**Miner's rule and cumulative exposure: response of a step-temperature bake**

**Statement**

A unit carries a damage D that starts at D₀ and causes failure when it reaches D_c. Under a stress S(t), piecewise constant in time, the damage obeys

dD/dt = f(D) g(S).

The premises are that f is continuous and positive from D₀ to D_c, that g is positive, and that f, D₀ and D_c do not depend on stress. Let t_f(S) be the life at constant stress S.

(a) Miner's rule. Failure occurs when

∫₀ᵗ dt′/t_f(S(t′)) = 1.

Steps completed before failure may be interchanged without changing the damage they leave behind. The clock time at failure can still depend on order, because a different step may bring the integral to 1.

(b) Cumulative exposure. Let each unit of a batch obey (a) with life X η(S), where X is fixed for the unit, η(S) is common to the batch, and F₀ is the distribution function of X. The fraction failed by time t is then

F(t) = F₀(y(t)), with y(t) = ∫₀ᵗ dt′/η(S(t′)).

(c) Condition for order independence. Let dD/dt = h₁(D) in one step and h₂(D) in another, both continuous and positive. The two orders leave equal damage for every starting level and every pair of durations if and only if h₂/h₁ does not depend on D. If h₂/h₁ rises with D, running step 1 first leaves the larger damage.

**Proof**

(a) Define G(D) as the integral of dD′/f(D′) from D₀ to D. Dividing the rate law by f(D) and integrating over time gives G(D(t)) = ∫₀ᵗ g(S(t′)) dt′. At constant stress, failure requires g(S) t_f(S) = G(D_c), so g(S) = G(D_c)/t_f(S). Inserting this into the integral and setting D = D_c gives Miner's rule. For completed steps the integral is a sum of products g(S)·(duration). A sum does not depend on the order of its terms, and G increases with D, so the damage does not depend on it either.

(b) By (a), a unit fails when ∫₀ᵗ dt′/[X η(S(t′))] = 1, which means y(t) = X. It has failed by time t if X ≤ y(t), and the probability of this is F₀(y(t)).

(c) Measure damage by x, the time that step 2 alone would need to reach it, so that dx = dD/h₂. Step 2 then advances x by its own duration from any starting point. In step 1, dt = dD/h₁ = r dx, with r = h₂/h₁. An advance from x to x + c therefore takes the time ∫ r dx′ over that interval. The two orders agree in general if and only if the advance c made in a given time is the same from every start, which requires constant r. If r rises with damage, step 1 advances less when it starts later. It then contributes more when it comes first.

**The bake**

A model nitride charge-trap memory cell is programmed and baked in three steps with instantaneous temperature changes. The stress is the temperature T. The damage D is the fraction of the stored electrons that has been lost, so D₀ = 0. The model rate law is

dD/dt = ν exp(−E/k_BT) exp(−bD),

in which the last factor makes the loss slow down as electrons leave. The assumed parameters are ν = 3 × 10¹⁰ s⁻¹, E = 1.5 eV, b = 10 and a failure level D_c = 0.2. Here g(T) = ν exp(−E/k_BT) and f(D) = exp(−bD), which gives

G(D) = [exp(bD) − 1]/b and t_f(T) = G(D_c)/g(T).

Subscripts 1, 2 and 3 denote the steps. The fraction of life used in a completed step is u = t/t_f(T).

| Step | Temperature (K) | Duration (h) | t_f (h) | u |
|---|---|---|---|---|
| 1 | 450 | 100 | 373 | 0.268 |
| 2 | 475 | 20 | 48.7 | 0.411 |
| 3 | 500 | until failure | 7.79 | 1 − u₁ − u₂ |

Miner's rule gives the time survived in the last step:

t₃ = t_f(T₃)(1 − u₁ − u₂) = 2.50 h.

**Question**

How does t₃ respond, in sign and size, when one condition of the bake is changed? The changes are: steps 1 and 2 swapped; step 1 lengthened; step 2 made hotter; the failure level tightened; and the slowing of the loss made temperature dependent. For a batch of cells, how does the fraction failed after step 2 respond when the shape of the life distribution depends on temperature?

Each change below starts again from the reference bake.

**Change 1: steps 1 and 2 are swapped**

Reasoning. Both steps are completed before failure, so u₁ + u₂ keeps its value. The predicted change of t₃ is zero.

Calculation. The loss after the first completed step does depend on which step it is: 0.0999 after the 450 K step and 0.129 after the 475 K step. After both, each order gives

D = ln[1 + b(g₁t₁ + g₂t₂)]/b = 0.168.

The last step starts from the same damage, and t₃ remains 2.50 h.

**Change 2: step 1 lasts 10 h longer**

Reasoning. More life is used before the last step, so t₃ falls. An hour at T₁ uses as much life as t_f(T₃)/t_f(T₁) hours at T₃. This ratio is below 1 because the last step is hotter, so t₃ loses less time than step 1 gains, and the whole bake up to failure becomes longer.

Calculation. With Δt₁ the added time,

Δt₃ = −Δt₁ t_f(T₃)/t_f(T₁) = −0.209 h.

The total time to failure grows by 9.79 h.

**Change 3: step 2 is 5 K hotter**

Reasoning. A hotter step uses more life in the same time, so t₃ falls. Since d ln g/dT = E/(k_BT²), a first estimate of the relative increase of u₂ is E ΔT/(k_BT₂²) = 0.386. This shortens t₃ by about t_f(T₃) u₂ times that number, or 1.23 h. The second derivative of exp(−E/k_BT) with respect to T is positive while E > 2k_BT, which holds throughout this interval. The linear estimate must therefore be too small.

Calculation. The fraction u₂ is multiplied by

exp[(E/k_B)(1/T₂ − 1/(T₂ + ΔT))] = 1.46.

It becomes 0.602, and the sum u₁ + u₂ is still below 1. The change is

Δt₃ = −t_f(T₃) u₂ (1.46 − 1) = −1.49 h.

**Change 4: the failure level is tightened from 0.2 to 0.18**

Reasoning. Every constant-temperature life shortens by the same factor, so t₃ falls. Its relative fall is larger than that of the lives, because the exposure g₁t₁ + g₂t₂ already spent does not shrink. From t₃ = [G(D_c) − g₁t₁ − g₂t₂]/g₃ follows

Δt₃/t₃ = (ΔG/G)/(1 − u₁ − u₂).

The relative change of life is thus amplified by 1/(1 − u₁ − u₂) = 3.12.

Calculation. The lives change by the fraction ΔG/G = −0.210. The time t₃ changes by the fraction −0.654, which leaves 0.864 h.

**Change 5: the slowing of the loss becomes temperature dependent**

Let the slowing now come from an emission barrier that rises with the lost fraction, from E to E + γD. The rate law becomes

dD/dt = ν exp[−(E + γD)/k_BT].

The assumed choice γ = b k_BT₂ = 0.409 eV leaves the law of the 475 K step as it was. The kinetics are no longer separable.

Reasoning. The ratio of the rate at T₂ to the rate at T₁ is

(g₂/g₁) exp[(γD/k_B)(1/T₁ − 1/T₂)].

It rises with D because T₁ < T₂. By (c), the cooler step does more when it comes first. The order T₁, T₂ should leave more damage than the order T₂, T₁, and hence a shorter t₃.

Calculation. Put a = γ/(k_BT). Integrating the new law over a step of duration t gives

exp(aD_after) = exp(aD_before) + a g t.

Applying this twice gives D = 0.1665 for the order T₁, T₂ and D = 0.1650 for the order T₂, T₁. The time left in the last step follows from the same relation, with a₃ = γ/(k_BT₃):

t₃ = [exp(a₃D_c) − exp(a₃D)]/(a₃g₃).

It is 2.34 h for the cooler step first and 2.43 h for the hotter step first. A swap that had no effect in Change 1 now lengthens t₃ by 5.51 min.

**Change 6: the distribution shape depends on temperature**

Return to the separable law and consider a model batch with η(T) = t_f(T) and a Weibull distribution, F₀(y) = 1 − exp(−y^β), with an assumed shape β = 3 at every temperature. By (b), the fraction failed after steps 1 and 2 is

1 − exp[−(u₁ + u₂)^β] = 0.269

in either order. Now let the shape at T₁ alone be β₁ = 1.5, also assumed, while β₂ = 3 remains at T₂. A rule for the temperature change is then needed. The one adopted here is that the batch continues on the constant-temperature curve of the new step from the fraction already failed.

Reasoning. Write F = 1 − exp(−H) and p = β₁/β₂, so that 0 < p < 1. Matching the failed fraction at the change of temperature gives

- T₁ first: H^(1/β₂) = u₁^p + u₂;
- T₂ first: H^(1/β₂) = [u₁ + u₂^(1/p)]^p.

For positive A and B, put w = A/(A + B). Since w^p + (1 − w)^p > w + (1 − w) = 1, it follows that A^p + B^p > (A + B)^p. With A = u₁ and B = u₂^(1/p), this shows that the order T₁, T₂ produces more failures. The step with the smaller shape parameter is the more damaging one to run first.

Calculation. The fraction failed is 0.552 with the 450 K step first and 0.251 with the 475 K step first. The durations, temperatures and characteristic lives are the same in both cases, so the difference comes from the unequal shapes.

The curves for the two orders cross where β₁ equals β₂: below this point running T₁ first produces more failures, and above it running T₂ first does. Plotted is the fraction failed after both steps against β₁, with β₂ = 3 and the steps held at 100 h at 450 K and 20 h at 475 K.

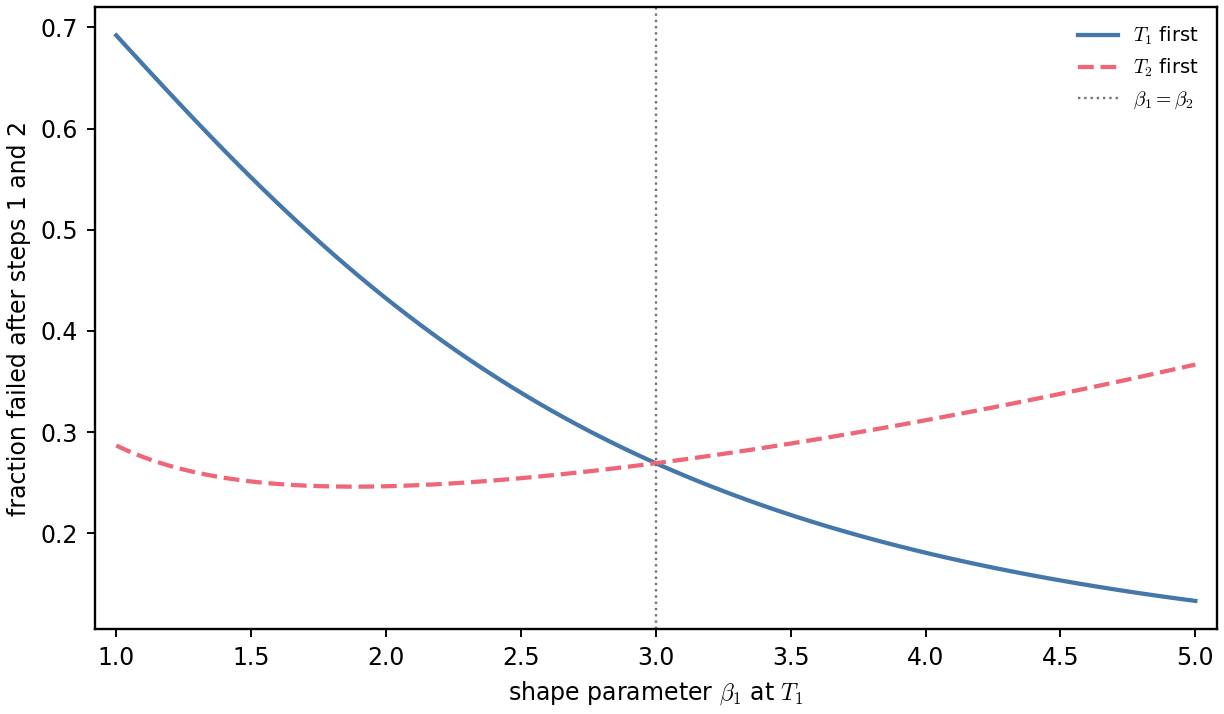

